# Fourier-log deconvolution when the lamella thickness varies

An electron energy-loss spectrum from a lamella contains electrons that lost energy once, twice or more often. The Fourier-log method recovers the single-scattering part from

$$S(q)=I_0\ln\frac{J(q)}{Z(q)} .$$

Here $J$ is the transform of the whole spectrum, $Z$ that of the zero-loss peak, and $I_0$ the zero-loss area. The formula needs one Poisson mean for all electrons in the spectrum. A wedge-shaped lamella breaks this premise, even if scattering is perfectly independent at every point of it. The recovered spectrum then keeps part of the double scattering. This tutorial derives that residue and evaluates it for a model amorphous carbon hard mask at 80 kV.

## Conventions and premises

A function of energy loss $E$ has the transform $F(q)=\int F(E)\,e^{-iqE}\,dE$, so a convolution in $E$ becomes a product in $q$. The symbols are:

- $I_t$: total area of the spectrum, equal to the number of incident electrons, since all scattering angles are collected.
- $f(E)$: energy distribution of one loss event, with unit area and transform $p(q)$. Hence $p(0)=1$ and $|p(q)|\le 1$.
- $z(q)$: transform of the zero-loss profile scaled to unit area, nonzero at every $q$ used.
- $m=t/\lambda$: mean number of loss events per electron at thickness $t$, with inelastic mean free path $\lambda$.

The material is homogeneous, so $f$ and $\lambda$ are the same everywhere. The logarithm is the branch that is continuous in $q$ and tends to zero as $|q|\to\infty$, where $p\to0$.

## Where the single thickness enters

At one thickness, the probability of $n$ events is $m^n e^{-m}/n!$. The energy distribution after $n$ events has transform $p^n$. Summing over $n$ gives

$$J(q)=I_t\,z(q)\sum_{n=0}^{\infty}\frac{m^n e^{-m}}{n!}\,p(q)^n=I_t\,z(q)\,e^{m[p(q)-1]} .$$

The term $n=0$ is the zero-loss peak, so $Z=I_0z$ with $I_0=I_te^{-m}$. Division gives

$$\frac{J(q)}{Z(q)}=e^{m\,p(q)},\qquad I_0\ln\frac{J(q)}{Z(q)}=I_0\,m\,p(q).$$

The right-hand side is the transform of $I_0mf(E)$. Its area $I_0m=I_t\,m\,e^{-m}$ is the number of electrons scattered once, which proves the formula.

The logarithm undoes the exponential because a single value of $m$ stands in the exponent. If spectra from different thicknesses are added first, the logarithm acts on a sum of exponentials.

## Dropping the assumption

Let the electrons be spread over a region in which $m$ varies, and let $\langle\cdot\rangle$ be the average over incident electrons. Each position still obeys the Poisson law. The added spectrum and its zero-loss area are

$$J=I_t\,z\,\langle e^{m(p-1)}\rangle,\qquad I_0=I_t\langle e^{-m}\rangle ,$$

and therefore

$$\ln\frac{J}{Z}=\ln\frac{\langle e^{m(p-1)}\rangle}{\langle e^{-m}\rangle}.$$

Write $m=\mu+\delta$ with $\langle\delta\rangle=0$ and $\langle\delta^2\rangle=\sigma^2$. For any fixed $u$, expansion to second order in $\delta$ gives

$$\ln\langle e^{um}\rangle=\mu u+\tfrac12\sigma^2u^2 .$$

Use this with $u=p-1$ for the numerator and with $u=-1$ for the denominator:

$$\ln\frac{J}{Z}=\mu(p-1)+\tfrac12\sigma^2(p-1)^2+\mu-\tfrac12\sigma^2
=(\mu-\sigma^2)\,p+\tfrac12\sigma^2p^2 .$$

Back in energy, the recovered spectrum is

$$S_{\rm rec}(E)=I_0\left[(\mu-\sigma^2)f(E)+\tfrac12\sigma^2\,(f*f)(E)\right].$$

### Which part is the error?

The coefficient $\mu-\sigma^2$ differs from the mean $\mu$, but this difference is no error in the single-scattering signal. The number of electrons scattered once is $I_t\langle me^{-m}\rangle$. Relative to the zero-loss area it is

$$\frac{\langle me^{-m}\rangle}{\langle e^{-m}\rangle}
=\frac{\mu-\sigma^2+\tfrac12\mu\sigma^2}{1+\tfrac12\sigma^2}
=\mu-\sigma^2$$

to second order in $\delta$. Thinner places contribute more to the zero-loss peak, and this weighting lowers the ratio below $\mu$.

The first term of $S_{\rm rec}$ is thus the true single-scattering spectrum $S_{\rm true}$ of the region. The first correction is the other term:

$$\boxed{S_{\rm rec}(E)-S_{\rm true}(E)=\tfrac12 I_0\sigma^2\,(f*f)(E)}$$

It is positive and has the shape of double scattering. A spread in thickness therefore leaves double scattering behind.

The thickness estimate changes too. Setting $p=1$ gives $\ln(I_t/I_0)=\mu-\sigma^2/2$. The log-ratio thickness $\lambda\ln(I_t/I_0)$ lies below the mean thickness by $\lambda\sigma^2/2$ at this order.

## A linear wedge

Suppose a spectrum is summed along a strip on which the thickness rises linearly by $\Delta t$ about the mean $\bar t$, with equal electron dose per length. Then $m$ is uniformly distributed over a range $\Delta t/\lambda$, and

$$\mu=\frac{\bar t}{\lambda},\qquad \sigma^2=\frac{(\Delta t)^2}{12\lambda^2}.$$

The area of the residue divided by that of the true single-scattering spectrum is

$$\eta=\frac{\sigma^2/2}{\mu-\sigma^2}
=\frac{(\Delta t)^2}{24\lambda\bar t-2(\Delta t)^2}.$$

Beam voltage enters this ratio through $\lambda$. At fixed geometry, a shorter mean free path gives a larger $\eta$.

The wedge can also be treated without expanding in the spread. With $b=\Delta t/(2\lambda)$,

$$\langle e^{um}\rangle=e^{\mu u}\,\frac{\sinh(bu)}{bu}.$$

Define $K(u)=\ln\langle e^{um}\rangle$. Then $\ln(J/Z)=K(p-1)-K(-1)$, and its expansion in powers of $p$ begins

$$\ln\frac JZ=\kappa_1p+\tfrac12\kappa_2p^2+\cdots,$$

$$\kappa_1=K'(-1)=\mu+1-b\coth b,\qquad
\kappa_2=K''(-1)=1-\frac{b^2}{\sinh^2b}.$$

The first derivative also equals $\langle me^{-m}\rangle/\langle e^{-m}\rangle$. So $\kappa_1$ gives the true single-scattering area for any width of the wedge. The coefficient $\kappa_2$ is the variance of $m$ with each position weighted by its zero-loss intensity.

The expansion converges for all $|p|\le1$ if the largest $m$ is below $\pi/2$. Under this condition $|{\rm Im}(mp)|<\pi/2$ for every $|p|\le1$, and $J/Z$, a positively weighted mean of $e^{mp}$, has a positive real part. The same bound holds in a slightly larger disc, so the logarithm has no singularity on or inside the unit circle.

## Size in the carbon hard mask

Consider a lamella cut from a model amorphous carbon hard mask. Its thickness rises linearly from 40 nm to 120 nm along the summed strip. The inelastic mean free path at 80 kV is assumed to be 100 nm. This gives

- mean event number $\mu=$ 0.800,
- variance $\sigma^2=$ 0.0533,
- largest event number $m=$ 1.20, which is below $\pi/2$.

The energy distribution of one event is modelled by

$$f(E)=\frac{E^{k-1}e^{-E/\theta}}{\Gamma(k)\,\theta^k},\qquad E>0,$$

with assumed parameters $k=$ 16 and $\theta=$ 1.5 eV. Its mean loss is $k\theta=$ 24 eV. Its transform is $p(q)=(1+iq\theta)^{-k}$. Squaring $p$ replaces $k$ by $2k$, so

$$(f*f)(E)=\frac{E^{2k-1}e^{-E/\theta}}{\Gamma(2k)\,\theta^{2k}} .$$

The residue has its mean at twice the mean single loss, $2k\theta=$ 48 eV. The table compares the second-order result with the full wedge. For the last row, the full value comes from numerical inversion of the complete logarithm.

| Quantity | Second order in spread | Full wedge |
|---|---:|---:|
| True single-scattering area / $I_0$ | 0.747 | 0.747 |
| Area of the $f*f$ term / $I_0$ | 0.0267 | 0.0258 |
| $f*f$ area / true single-scattering area | 3.57 % | 3.46 % |
| $S_{\rm rec}/S_{\rm true}$ at $E=2k\theta$ | 7.87 | 7.65 |

The third and fourth rows answer different questions. As a share of the integrated signal, the residue is 3.57 % at second order. At $E=2k\theta$, however, the true single-scattering signal of this model is smaller than the residue. Intensity read there as a material feature would be mainly double scattering left by the wedge.

The recovered spectrum forms a shoulder around $E=2k\theta$, while the true single-scattering spectrum keeps falling steeply. Both curves are second-order results divided by $I_0$, drawn on a logarithmic scale for the strip from 40 nm to 120 nm with $\lambda=$ 100 nm, $k=$ 16 and $\theta=$ 1.5 eV.

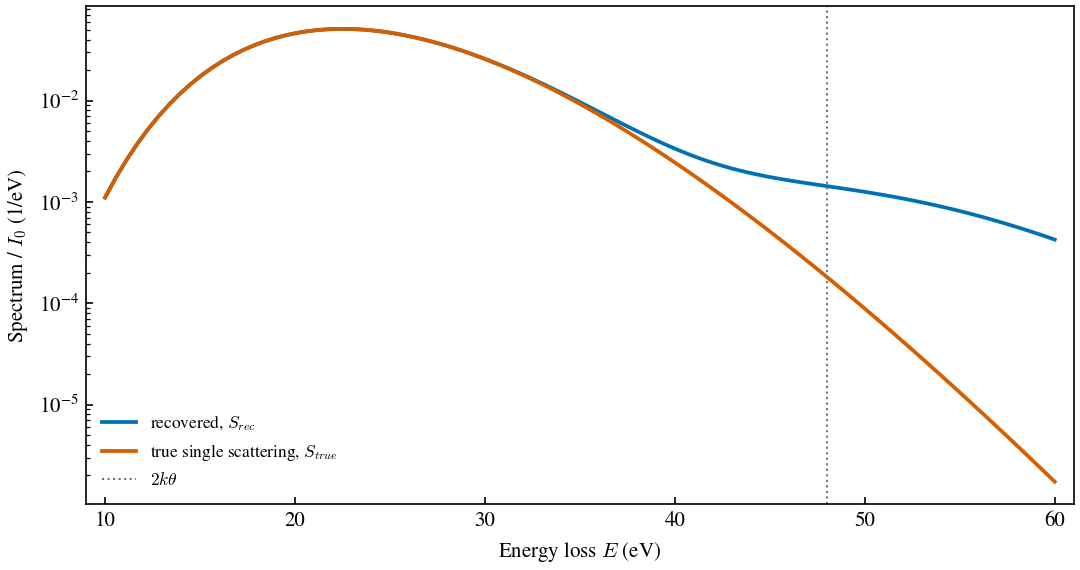

The log-ratio thickness comes out 2.67 nm below the mean thickness at second order. The full wedge average gives 2.65 nm.

All these values belong to the model with its assumed mean free path and loss distribution.

## Setting a thickness tolerance

Solving the expression for $\eta$ for the thickness range gives

$$\Delta t=\sqrt{\frac{24\,\eta\,\lambda\,\bar t}{1+2\eta}} .$$

For a residue of 1 % of the true single-scattering area, the model mask at the same mean thickness allows $\Delta t=$ 43.4 nm. The strip above spans 80 nm and exceeds this tolerance.

## Taking the logarithm before the sum

If a spectrum is stored for each position, the order of operations can be reversed. At position $i$, with uniform thickness there,

$$S_i(q)=I_{0,i}\ln\frac{J_i(q)}{Z_i(q)}=I_{0,i}\,m_i\,p(q).$$

Summing these results gives $p(q)\sum_iI_{0,i}m_i$, the true single-scattering transform of the whole region. No double scattering remains.

Blocks of positions give an intermediate choice. Divide the linear strip into $N$ equal blocks, add the spectra within each block, take the logarithm block by block, and then add the results. Each block is a wedge with $b$ replaced by $b/N$. Its $\kappa_2$ does not depend on its mean thickness, so the areas of the $f*f$ terms add up to

$$\frac{I_0}{2}\left[1-\frac{(b/N)^2}{\sinh^2(b/N)}\right],\qquad I_0=\sum_i I_{0,i}.$$

To second order in the spread this is $I_0\sigma^2/(2N^2)$. With $N=4$, the full expression lowers the $f*f$ area in the model mask from 3.46 % to 0.223 % of the true single-scattering area. The thickness variation of the lamella is unchanged, but less of it lies inside each logarithm.